GAUSS DISENTANGLING OF A COLLECTIVE SPIN PULSE

1. The pulse and the theorem

Take a model of a doped semiconductor in which N donor electrons each carry a spin ½. The spins are identical, do not interact with one another, do not relax during the pulse, and all see the same microwave drive. Let s(k) be the dimensionless spin operator of donor k, with ħ taken out. The collective spin is

J = s(1) + s(2) + … + s(N), J₊ = Jx + iJy, J₋ = Jx − iJy.

The commutators are

[Jz, J₊] = J₊, [Jz, J₋] = −J₋, [J₊, J₋] = 2Jz.

Spin up counts as excited. In the frame that rotates with the drive, the model Hamiltonian is

H = ħ[Δ Jz + Ω Jx] = ħ[Δ Jz + (Ω/2)(J₊ + J₋)],

where Δ is the spin angular frequency minus the drive angular frequency and Ω > 0 is the Rabi angular frequency. Both are constant during the pulse of length τ. The pulse operator U = exp(−iHτ/ħ) therefore has the form exp(A), with

A = a₊J₊ + a₀Jz + a₋J₋,
a₀ = −iΔτ, a₊ = a₋ = −iΩτ/2.

The three terms of A do not commute, so exp(A) is not the product of their separate exponentials. The theorem supplies the coefficients with which an ordered product does equal exp(A). Let a₊, a₀ and a₋ be any complex numbers, and define

f² = a₀²/4 + a₊a₋,
S = sinh(f)/f, with S = 1 at f = 0,
D = cosh(f) − (a₀/2)S.

Both S and D are even in f, so either square root may be used.

Theorem. On a finite-dimensional space that carries the Hermitian operators Jx, Jy and Jz, and for D ≠ 0,

exp(a₊J₊ + a₀Jz + a₋J₋) = exp(b₊J₊) exp(λJz) exp(b₋J₋),

b₊ = a₊S/D, b₋ = a₋S/D, λ = −2 ln D.

With b₀ = exp(λ), this reads

b₀ = [cosh f − (a₀/2f) sinh f]⁻²,
b± = a± sinh f / [f cosh f − (a₀/2) sinh f].

The branch of the logarithm needs a rule. Adding 2πi to ln D multiplies the middle factor by exp(−4πi Jz). The eigenvalues of 2Jz are integers, so this factor is 1, and every branch of ln D gives the same operator. Writing λ = ln b₀ with an arbitrary branch is less safe: a shift of λ by 2πi multiplies the product by exp(2πi Jz), which is −1 when the spin is half-integer. The rule λ = −2 ln D removes this sign error.

2. First derivation: differential equations from the commutators

Introduce a parameter t and look for functions p(t), q(t), r(t) such that

V(t) = exp(pJ₊) exp(qJz) exp(rJ₋)

obeys dV/dt = AV with V(0) = 1. Then the derivative of exp(−tA)V is exp(−tA)(−A + A)V = 0, so V(t) = exp(tA), and t = 1 gives the theorem.

Step 1: move the exponentials. Differentiating V and multiplying by V⁻¹ from the right gives, with a prime for d/dt,

V′V⁻¹ = p′J₊ + q′ exp(pJ₊) Jz exp(−pJ₊)
 + r′ exp(pJ₊) exp(qJz) J₋ exp(−qJz) exp(−pJ₊).

The series exp(X) Y exp(−X) = Y + [X, Y] + [X, [X, Y]]/2 + … evaluates each piece:

exp(pJ₊) Jz exp(−pJ₊) = Jz − pJ₊,
exp(qJz) J₋ exp(−qJz) = exp(−q) J₋,
exp(pJ₊) J₋ exp(−pJ₊) = J₋ + 2pJz − p²J₊.

The first and third series stop because the next commutator is [J₊, J₊] = 0.

Step 2: compare coefficients. Setting V′V⁻¹ = A is achieved by

J₋: r′ exp(−q) = a₋,
Jz: q′ + 2p r′ exp(−q) = a₀,
J₊: p′ − p q′ − p² r′ exp(−q) = a₊.

Insert the first line into the second, and both into the third:

r′ = a₋ exp(q),
q′ = a₀ − 2a₋p,
p′ = a₊ + a₀p − a₋p².

The starting values are p(0) = q(0) = r(0) = 0.

Step 3: make the equation for p linear. Write p = u/v with

u′ = (a₀/2)u + a₊v, u(0) = 0,
v′ = a₋u − (a₀/2)v, v(0) = 1.

The quotient rule gives

p′ = u′/v − uv′/v² = a₊ + a₀p − a₋p²,

as required. Differentiating the linear pair once more and inserting it into itself gives

u″ = (a₀²/4 + a₊a₋)u = f²u,
v″ = (a₀²/4 + a₊a₋)v = f²v.

The initial slopes are u′(0) = a₊ and v′(0) = −a₀/2. With σ(t) = sinh(ft)/f, which is t at f = 0, the solutions are

u = a₊σ, v = cosh(ft) − (a₀/2)σ.

Hence p = a₊σ/v.

Step 4: find q. Dividing the equation for v′ by v gives v′/v = a₋p − a₀/2. Therefore

q′ = a₀ − 2a₋p = −2v′/v,
q = −2 ln v, with ln v(0) = 0.

Step 5: find r. Now r′ = a₋/v². Since σ″ = f²σ and v = σ′ − (a₀/2)σ,

σ′v − σv′ = (σ′)² − f²σ² = cosh²(ft) − sinh²(ft) = 1.

Thus (σ/v)′ = 1/v², and r = a₋σ/v.

Step 6: go to t = 1. There σ = S and v = D, so p = b₊, q = λ and r = b₋. This is the stated result if v has no zero on the way from t = 0 to t = 1.

If v does vanish in between, the path is bent. The function v is analytic for every complex t and v(0) = 1, so its zeros are isolated. Because v(1) = D ≠ 0, a smooth path in the complex t plane joins 0 to 1 around the zeros. Every equation above holds along that path, with ln v continued along it. The end value of ln v is one branch of ln D, and section 1 showed that all branches give the same operator. The first derivation is complete.

3. Second derivation: one spin, then N copies

This route uses no differential equation. It factors a 2 × 2 matrix and builds the collective operator from copies of it. Matrices are written row by row, with a semicolon between rows, in the order up, down.

Step 1: exponentiate for one spin. For a single spin ½,

s₊ = [0, 1; 0, 0], s₋ = [0, 0; 1, 0], sz = [½, 0; 0, −½],

A₁ = a₊s₊ + a₀sz + a₋s₋ = [a₀/2, a₊; a₋, −a₀/2].

Squaring gives A₁² = f² times the unit matrix, because the off-diagonal products cancel. The even powers in the exponential series sum to cosh f, and the odd powers sum to S A₁:

G = exp(A₁) = [E, a₊S; a₋S, D],
E = cosh f + (a₀/2)S.

Its determinant is

ED − a₊a₋S² = cosh² f − f²S² = cosh² f − sinh² f = 1.

Step 2: factor the matrix. Since s₊² = s₋² = 0, the three proposed factors are

T₊ = exp(b₊s₊) = [1, b₊; 0, 1],
T₀ = exp(λsz) = [1/D, 0; 0, D],
T₋ = exp(b₋s₋) = [1, 0; b₋, 1].

The middle line uses exp(λ/2) = exp(−ln D) = 1/D. Multiplication gives

T₊T₀T₋ = [1/D + b₊b₋D, b₊D; b₋D, D].

The lower right entry already agrees with G. The off-diagonal entries agree when b₊ = a₊S/D and b₋ = a₋S/D. The upper left entry then becomes (1 + a₊a₋S²)/D, which equals E by the determinant condition. So G = T₊T₀T₋.

Step 3: copy to N spins. Let X be any operator of one spin, and let X(k) be the same operator acting on spin k. Operators of different spins commute, so

exp[X(1) + … + X(N)] = exp(X) ⊗ exp(X) ⊗ … ⊗ exp(X).

Apply this to X = A₁. The left side is exp(A) for the collective spin, and the right side is G ⊗ … ⊗ G. Insert G = T₊T₀T₋ in each slot and collect equal factors:

exp(A) = (T₊ ⊗ … ⊗ T₊)(T₀ ⊗ … ⊗ T₀)(T₋ ⊗ … ⊗ T₋).

Read the copying rule backwards for each bracket. The brackets are exp(b₊J₊), exp(λJz) and exp(b₋J₋). This proves the theorem for N donor spins.

Step 4: reach every spin j. For j > 0 take N = 2j. The state with all spins up has Jz = j and is annihilated by J₊. Repeated action of J₋ generates from it a multiplet of 2j + 1 states on which the collective operators act as a spin j. The commutators fix the matrix elements of a spin-j multiplet in its standard basis, so the identity holds in every such multiplet. For j = 0 all three operators vanish and both sides are 1. A finite-dimensional space with Hermitian Jx, Jy, Jz splits into such multiplets, so the theorem holds there too.

4. What each route assumes

Both routes assume constant coefficients in the exponent, a finite-dimensional space and D ≠ 0. They differ in the rest.

The first route assumes the three commutators and the uniqueness of the solution of a linear differential equation. It needs no matrix elements and no value of j. The integer spectrum of 2Jz enters at one point, the freedom to change the branch of ln D. Steps 1 and 2 do not use constant coefficients, so the equations for p, q and r also hold for a shaped pulse with a₊(t), a₀(t), a₋(t). Constancy enters in step 3, when the linear pair is differentiated.

The second route assumes the explicit spin-½ matrices and the tensor-product structure of N spins. To pass from N spins to a general space it also assumes the classification of multiplets by j. It needs no path in t and no continuation of a logarithm.

The condition D ≠ 0 cannot be dropped. Between the state with all spins down and itself, exp(A) has the matrix element Dᴺ, as the lower right entry of G shows. The ordered product has exp(−λN/2) there, which is nonzero for every finite λ. At D = 0 no finite coefficients can make the two agree.

5. A second-order check of the signs

Replace each a by εa and expand in ε. The definitions give

λ = εa₀ − ε²a₊a₋ + …,
b₊ = εa₊ + ε²a₊a₀/2 + …,
b₋ = εa₋ + ε²a₋a₀/2 + ….

In exp(εA), the second-order terms that contain both J₊ and J₋ are

(a₊a₋/2)(J₊J₋ + J₋J₊) = a₊a₋(J₊J₋ − Jz).

In the ordered product, b₊b₋ supplies a₊a₋J₊J₋ and λ supplies −a₊a₋Jz. They agree. Likewise,

(a₊a₀/2)(J₊Jz + JzJ₊) = a₊a₀J₊Jz + (a₊a₀/2)J₊,

where the last term is the second-order part of b₊. A reversed sign of a₀ in D would spoil this match.

6. The pulse acting on unexcited donors

For the pulse of section 1 define W = √(Ω² + Δ²) and θ = Wτ. Then f = iθ/2, and the theorem gives

D = cos(θ/2) + i(Δ/W) sin(θ/2),
b₊ = b₋ = −i(Ω/W) sin(θ/2)/D.

Start with all N spins down. This state has Jz = −N/2 and is annihilated by J₋. The right factor therefore leaves it unchanged, and the middle factor multiplies it by exp(−λN/2) = Dᴺ. The left factor creates the excitations.

Let |k⟩ be the normalised symmetric state with k spins up, and let C(N,k) = N!/[k!(N − k)!]. The ladder rule J₊|k⟩ = √[(k + 1)(N − k)] |k + 1⟩ gives J₊ᵏ|0⟩/k! = √C(N,k) |k⟩. Hence

U|0⟩ = Dᴺ Σₖ b₊ᵏ √C(N,k) |k⟩, k = 0, …, N.

Define P = (Ω/W)² sin²(θ/2). Then |D|² = 1 − P and |b₊|² = P/(1 − P), so the probability of k excited donors is

Pₖ = C(N,k) Pᵏ (1 − P)ᴺ⁻ᵏ.

This is a binomial distribution with mean NP and variance NP(1 − P).

For numbers, take N = 20 donors and the assumed values Ω = 6 × 10⁶ s⁻¹, Δ = 3 × 10⁶ s⁻¹ and τ = 300 ns. The model gives

θ = 2.01 rad
D = 0.535 + 0.378 i
|b₊| = 1.15
P = 0.571
mean number excited = 11.4
standard deviation = 2.21

Three entries of the distribution are

k = 8: Pₖ = 0.0553
k = 12: Pₖ = 0.174
k = 16: Pₖ = 0.0209

Two resonant pulses, with Δ = 0, show the conditions at work. For θ = 2π, D = −1 and b₊ = b₋ = 0. The middle factor is (−1) raised to the power −2Jz, which equals (−1)ᴺ on N spins. Choosing ln b₀ = ln 1 = 0 would lose this sign for odd N.

For θ = π, D = 0 and the single ordered product does not exist. The pulse itself is well defined: G = [0, −i; −i, 0] turns every down spin up, with total phase factor (−i)ᴺ. Splitting it into two equal pulses with θ = π/2 gives D = 1/√2 for each. Each half then has an ordered product, and multiplying the two products gives the full pulse.

The condition D ≠ 0, which the resonant pulse violates at θ = π, is illustrated by plotting |D|² = 1 − P against the pulse length τ for three detunings, with Ω = 6 × 10⁶ s⁻¹ held fixed. On resonance the curve touches zero at τ = π/Ω = 524 ns, where the single ordered product fails. For Δ = Ω/2 and Δ = Ω the curves stay above zero, so the ordered product exists at every pulse length shown.

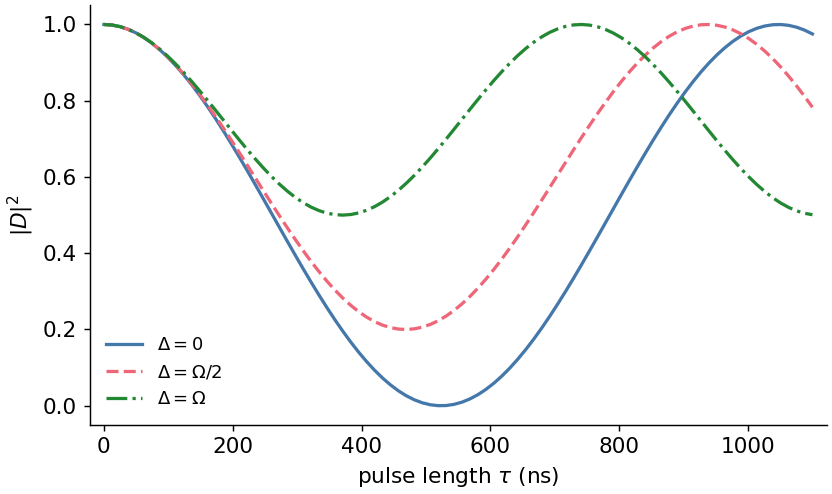

